\section*{Unit size and the critical composition of a borosilicate glass}

Treat a glass of SiO$_2$ and B$_2$O$_3$ as a solution in which silica is bound into network units (SiO$_2$)$_m$, while each B$_2$O$_3$ molecule mixes singly. With an interaction energy $W$ per mole of mixing units, this guide derives
\begin{equation}
T_c=\frac{W}{2R},\qquad x_c=\frac{m}{m+1},
\label{eq:result}
\end{equation}
where $x$ is the mole fraction of SiO$_2$ counted as single formula units. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Silica is present as units of $m$ formula units each. The number $m\ge 1$ depends on neither temperature nor composition.
\item A \emph{mixing unit} is either one (SiO$_2$)$_m$ unit or one B$_2$O$_3$ molecule. Each occupies one place, whatever its size, and all arrangements over the places are equally likely.
\item Mixing $n_u$ moles of silica units with $n_b$ moles of B$_2$O$_3$ changes the enthalpy by $W n_u n_b/(n_u+n_b)$, with a constant $W>0$. Thus $W$ refers to one mole of mixing units, both kinds counted together.
\item The entropy of mixing is the entropy of arrangement.
\item Pressure is fixed, the glass reaches equilibrium as a liquid, and the energy of interfaces between phases is left out.
\end{enumerate}

The critical temperature $T_c$ is the temperature below which some compositions separate into two phases and at or above which none do. The critical composition is the common limit of the two coexisting compositions as $T$ rises to $T_c$.

\subsection*{Step 1. Choose the fraction that counts places}

\textbf{Predict.} Two fractions could describe the glass: the fraction of formula units that are SiO$_2$, or the fraction of mixing units that are silica units. Which one belongs in the entropy of arrangement?

The arrangements are those of mixing units over places, so the second one does. Define
\begin{equation}
n=n_u+n_b,\qquad y=\frac{n_u}{n},\qquad 1-y=\frac{n_b}{n}.
\label{eq:y}
\end{equation}
Let $N_u$, $N_b$ and $N=N_u+N_b$ be the corresponding numbers of units. Units of one kind are interchangeable, so the number of distinct arrangements is $N!/(N_u!\,N_b!)$. Each pure component has one arrangement. Stirling's formula, $\ln N!=N\ln N-N$ to leading order for large $N$, gives
\begin{align}
\Delta S&=k_B\left(N\ln N-N_u\ln N_u-N_b\ln N_b\right)\nonumber\\
&=-nR\left[y\ln y+(1-y)\ln(1-y)\right].
\label{eq:entropy}
\end{align}
The linear terms cancelled because $N=N_u+N_b$, and $k_BN=nR$ was used.

By premise 3 the enthalpy of mixing is $nWy(1-y)$. Subtracting $T\Delta S$ and dividing by $n$ gives the free energy of mixing per mole of mixing units:
\begin{equation}
g(y)=RT\left[y\ln y+(1-y)\ln(1-y)\right]+Wy(1-y).
\label{eq:g}
\end{equation}
This function is unchanged when $y$ and $1-y$ are exchanged.

\subsection*{Step 2. State what separation must achieve}

Suppose the glass splits into phases $k$ with $n_k$ moles of mixing units and fractions $y_k$. Since $m$ is fixed, conserving SiO$_2$ conserves silica units. B$_2$O$_3$ is conserved too, so
\begin{equation}
\sum_k n_k=n,\qquad \sum_k n_k y_k=ny.
\label{eq:conserve}
\end{equation}
The free energies of the pure components add the same amount before and after the split. Separation therefore lowers the total free energy if and only if
\begin{equation}
\sum_k \frac{n_k}{n}\,g(y_k)<g(y).
\label{eq:split}
\end{equation}

\textbf{Predict.} What shape of $g$ rules out this inequality for every split?

A convex shape does: by Jensen's inequality the weighted average of a convex function is at least the function at the average argument. Differentiate \eqref{eq:g}. The first derivative is
\begin{equation}
g'(y)=RT\ln\frac{y}{1-y}+W(1-2y),
\label{eq:gp}
\end{equation}
and, because $1/y+1/(1-y)=1/[y(1-y)]$, the second is
\begin{equation}
g''(y)=\frac{RT}{y(1-y)}-2W.
\label{eq:gpp}
\end{equation}

\subsection*{Step 3. Find the temperature}

\textbf{Predict.} At which $y$ does convexity fail first on cooling?

The product $y(1-y)=\frac14-(y-\frac12)^2$ is greatest at $y=\frac12$, where it equals $\frac14$. Hence
\begin{equation}
g''(y)\ge 4RT-2W,
\label{eq:bound}
\end{equation}
with equality at $y=\frac12$. If $T\ge W/(2R)$, the right side is not negative. Then $g''$ is positive except possibly at the single point $y=\frac12$, so $g'$ increases strictly and $g$ is strictly convex. No composition separates.

If $T<W/(2R)$, then $g''(\frac12)<0$. A glass with $y=\frac12$ can split into equal amounts with fractions $\frac12+\delta$ and $\frac12-\delta$. For small $\delta$ the average of $g$ changes by $\frac12g''(\frac12)\delta^2$ to leading order, which is negative. Separation occurs, and therefore
\begin{equation}
T_c=\frac{W}{2R}.
\label{eq:Tc}
\end{equation}
The size $m$ does not enter, because $W$ is referred to mixing units.

\subsection*{Step 4. Find the coexisting phases}

The critical composition is defined through coexisting phases, so these are needed below $T_c$. Set $s=1-2y$, which turns $y=\frac12$ into $s=0$. Since $\ln[(1-s)/(1+s)]=-2\operatorname{artanh}s$, equations \eqref{eq:gp} and \eqref{eq:Tc} give
\begin{equation}
g'=Ws-2RT\operatorname{artanh}s
=2RTs\left(\frac{T_c}{T}-\frac{\operatorname{artanh}s}{s}\right),
\label{eq:gps}
\end{equation}
where the second form holds for $s\ne0$.

\textbf{Predict.} How many zeros does the bracket have for $0<s<1$?

Write the ratio as an integral:
\begin{equation}
\frac{\operatorname{artanh}s}{s}=\int_0^1\frac{dt}{1-s^2t^2}.
\label{eq:integral}
\end{equation}
For each $t>0$ the integrand increases with $s$. The ratio thus rises continuously from 1 as $s\to0$ to infinity as $s\to1$. For $T<T_c$ it meets $T_c/T>1$ exactly once, at a value $s_0$ satisfying
\begin{equation}
\frac{\operatorname{artanh}s_0}{s_0}=\frac{T_c}{T}.
\label{eq:s0}
\end{equation}
The corresponding fractions are
\begin{equation}
y_-=\frac{1-s_0}{2},\qquad y_+=\frac{1+s_0}{2}.
\label{eq:ypm}
\end{equation}

As $y$ rises from 0 to $\frac12$, the sign of $g'$ changes from negative to positive at $y_-$. So $g$ falls to a minimum at $y_-$ and then rises. By symmetry $y_+$ is a minimum of equal depth, and these two are the lowest points of the whole curve.

\textbf{Predict.} What happens to a glass with $y_-<y<y_+$?

It can split into phases with fractions $y_-$ and $y_+$, in amounts fixed by \eqref{eq:conserve}. The average free energy then equals the minimum value $g(y_-)$. Every other split includes a phase above that minimum, so the two phases with fractions $y_-$ and $y_+$ are the equilibrium state.

It remains to check that glasses outside this interval stay homogeneous. On $(0,\frac12)$, equation \eqref{eq:gpp} shows that $g''$ decreases. Suppose $g''(y_1)\le0$ at some $y_1\le y_-$. Then $g''$ would be negative from just above $y_1$ to $\frac12$, and $g'$ would decrease strictly to its value $g'(\frac12)=0$. That would make $g'$ positive at $y_-$, contrary to $g'(y_-)=0$. Hence $g$ is convex on $(0,y_-]$ and, by symmetry, on $[y_+,1)$.

Now define $h$ as $g$ outside the interval and as the constant $g(y_-)$ inside it. The slope of $h$ rises to zero, stays zero and rises again, so $h$ is convex. It also satisfies $h\le g$. For a glass outside the interval, any split obeys
\begin{equation}
\sum_k\frac{n_k}{n}g(y_k)\ge\sum_k\frac{n_k}{n}h(y_k)\ge h(y)=g(y).
\label{eq:envelope}
\end{equation}
No split lowers its free energy. The fractions $y_-$ and $y_+$ are therefore the boundaries of the two-phase region.

As $T$ rises to $T_c$, the right side of \eqref{eq:s0} falls to 1. Then $s_0\to0$, and both fractions approach
\begin{equation}
y_c=\frac12.
\label{eq:yc}
\end{equation}

\subsection*{Step 5. Return to formula units}

\textbf{Predict.} At the critical point there are as many silica units as B$_2$O$_3$ molecules. How many SiO$_2$ formula units are there for each B$_2$O$_3$?

There are $m$, because each silica unit holds $m$ of them. For a general composition, the amount of SiO$_2$ is $n_S=mn_u$, so
\begin{equation}
x=\frac{n_S}{n_S+n_b}=\frac{my}{my+1-y},
\qquad
\frac{x}{1-x}=m\,\frac{y}{1-y}.
\label{eq:convert}
\end{equation}
Solving the second relation for $y$ gives
\begin{equation}
y=\frac{x}{x+m(1-x)}.
\label{eq:back}
\end{equation}
Insert $y_c=\frac12$ into \eqref{eq:convert}:
\begin{equation}
\frac{x_c}{1-x_c}=m,\qquad x_c=\frac{m}{m+1}.
\label{eq:xc}
\end{equation}
The critical composition is one half for $m=1$ and moves towards silica as $m$ grows. Together, \eqref{eq:Tc} and \eqref{eq:xc} prove \eqref{eq:result}.

The conversion also constrains the two phases below $T_c$. Since $y_+=1-y_-$, multiplying their ratios from \eqref{eq:convert} gives
\begin{equation}
\frac{x_-}{1-x_-}\,\frac{x_+}{1-x_+}=m^2.
\label{eq:product}
\end{equation}
The geometric mean of the two SiO$_2$ to B$_2$O$_3$ mole ratios is thus $m$ at every temperature below $T_c$.

\subsection*{Step 6. Check the result in the other variable}

\textbf{Predict.} If the free energy is divided by moles of formula units instead of mixing units, does the critical point move?

One mole of formula units contains $x/m$ moles of silica units and $1-x$ moles of B$_2$O$_3$. Let
\begin{equation}
q(x)=\frac{x}{m}+1-x,\qquad y=\frac{x}{mq},\qquad f(x)=q\,g(y).
\label{eq:f}
\end{equation}
Here $f$ is the free energy of mixing per mole of formula units. Differentiate twice, with primes on $q$ and $y$ denoting derivatives with respect to $x$:
\begin{equation}
f''=q(y')^2g''(y)+(2q'y'+qy'')g'(y)+q''g(y).
\label{eq:ftwo}
\end{equation}
Both $q$ and $qy=x/m$ are linear in $x$. So $q''=0$, and $(qy)''=2q'y'+qy''=0$. The last two terms vanish. The quotient rule gives
\begin{equation}
y'=\frac{q-xq'}{mq^2}=\frac{1}{mq^2},
\label{eq:yprime}
\end{equation}
because $q-xq'=1$. Therefore
\begin{equation}
f''(x)=\frac{g''(y)}{m^2q^3}
=\frac{RT}{mx(1-x)q}-\frac{2W}{m^2q^3}.
\label{eq:curvature}
\end{equation}
The factor $1/(m^2q^3)$ is positive, so $f$ and $g$ lose convexity at the same physical composition. Setting $f''=0$ gives the temperature at which this happens for a chosen $x$:
\begin{equation}
RT_s(x)=\frac{2W(x/m)(1-x)}{\left(x/m+1-x\right)^2}.
\label{eq:spinodal}
\end{equation}

\textbf{Predict.} Where is $T_s$ greatest?

For positive $a$ and $b$, $(a+b)^2-4ab=(a-b)^2\ge0$. With $a=x/m$ and $b=1-x$ this yields $RT_s\le W/2$, with equality when $x/m=1-x$. The maximum is again $T_c=W/(2R)$ at $x_c=m/(m+1)$. Changing the denominator of the free energy does not move the critical point.

\subsection*{Step 7. Find the boundary for one glass}

A boron-oxide-rich glass has $x<\frac12$. Since $m\ge1$, equation \eqref{eq:back} gives $y\le x<\frac12$, and hence $s=1-2y>0$.

\textbf{Predict.} At what temperature does this glass meet the two-phase boundary?

Separation requires $s<s_0$. By the monotonic ratio in \eqref{eq:s0}, this means $\operatorname{artanh}s/s<T_c/T$. The glass separates below
\begin{equation}
T_b=T_c\,\frac{s}{\operatorname{artanh}s},
\qquad s=1-\frac{2x}{x+m(1-x)},
\label{eq:Tb}
\end{equation}
and is homogeneous at and above $T_b$. With $x$ and $W$ fixed, raising $m$ lowers $y$, raises $s$ and so lowers $T_b$. Larger silica units keep this glass homogeneous down to lower temperatures.

\subsection*{Numerical illustration: glass near the gas surface}

Consider a model boron-oxide-rich layer next to the gas surface of a dopant glass on silicon. The layer is uniform, with a given SiO$_2$ mole fraction $x=0.30$ and a given temperature $T=1150$ K. Take an assumed unit size $m=3$ and an assumed interaction energy $W=22$ kJ\,mol$^{-1}$ of mixing units. The results belong to this model.

The critical point follows from \eqref{eq:result}:
\begin{equation}
T_c=1323\ \mathrm{K},\qquad x_c=0.750.
\end{equation}
For the layer, \eqref{eq:back} gives $y=0.125$, so $s=0.750$.

\textbf{Predict.} The layer is colder than $T_c$. Must it separate?

No: its own boundary temperature decides. Equation \eqref{eq:Tb} gives
\begin{equation}
T_b=1020\ \mathrm{K},
\end{equation}
which lies below the layer temperature. The layer is one phase.

Now repeat the calculation with $m=1$, keeping the same $W$ per mole of mixing units. The boundary temperature becomes $1249$ K, above the layer temperature, and the same layer would separate. At the layer temperature, \eqref{eq:s0} gives $s_0=0.593$, and \eqref{eq:ypm} with \eqref{eq:convert} gives these SiO$_2$ mole fractions:

\begin{center}
\begin{tabular}{cccc}
$m$ & $x_c$ & $x_-$ & $x_+$\\
\hline
1 & $1/2$ & 0.204 & 0.796\\
3 & 0.750 & 0.434 & 0.921
\end{tabular}
\end{center}

The layer's $x=0.30$ lies inside the first two-phase interval and below the second. To bring the layer with $m=3$ to its boundary at constant temperature and constant B$_2$O$_3$ content, the added SiO$_2$ per mole of B$_2$O$_3$ must be
\begin{equation}
\frac{x_-}{1-x_-}-\frac{x}{1-x}=0.338\ \mathrm{mol}.
\end{equation}
Any further SiO$_2$, up to the composition $x_+$, puts the layer in the two-phase region.

The boundary temperature $T_b$ of the two-phase region is plotted against the SiO$_2$ mole fraction $x$ for $m=1$ and $m=3$, with $W=22$ kJ\,mol$^{-1}$ of mixing units held fixed. Both curves rise to the same $T_c$, but the larger unit shifts the peak towards silica, so the layer at $x=0.30$ lies below the curve for $m=1$ and above the curve for $m=3$. The horizontal line at the layer temperature, $1150$ K, cuts each curve at its $x_-$ and $x_+$.

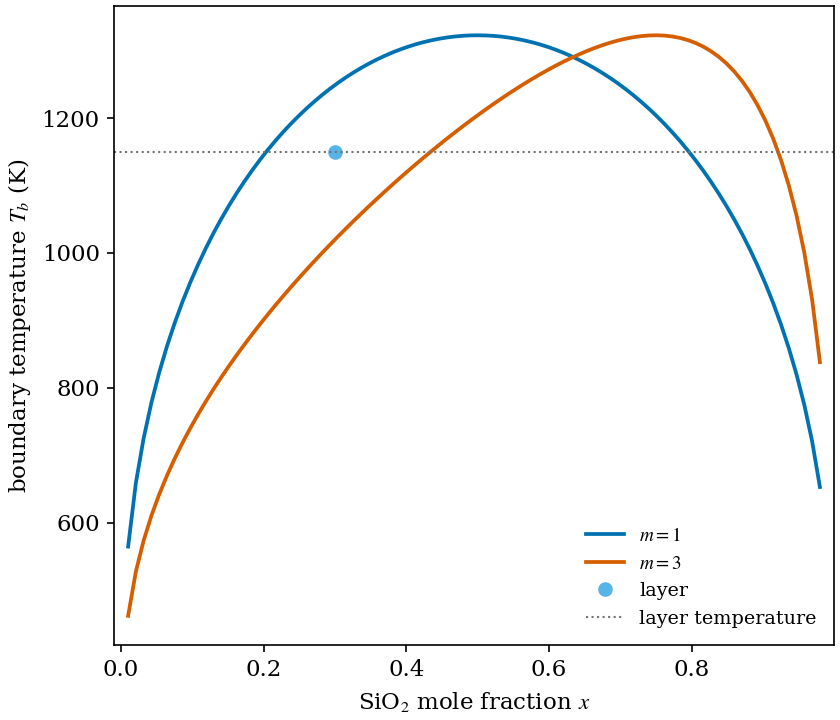

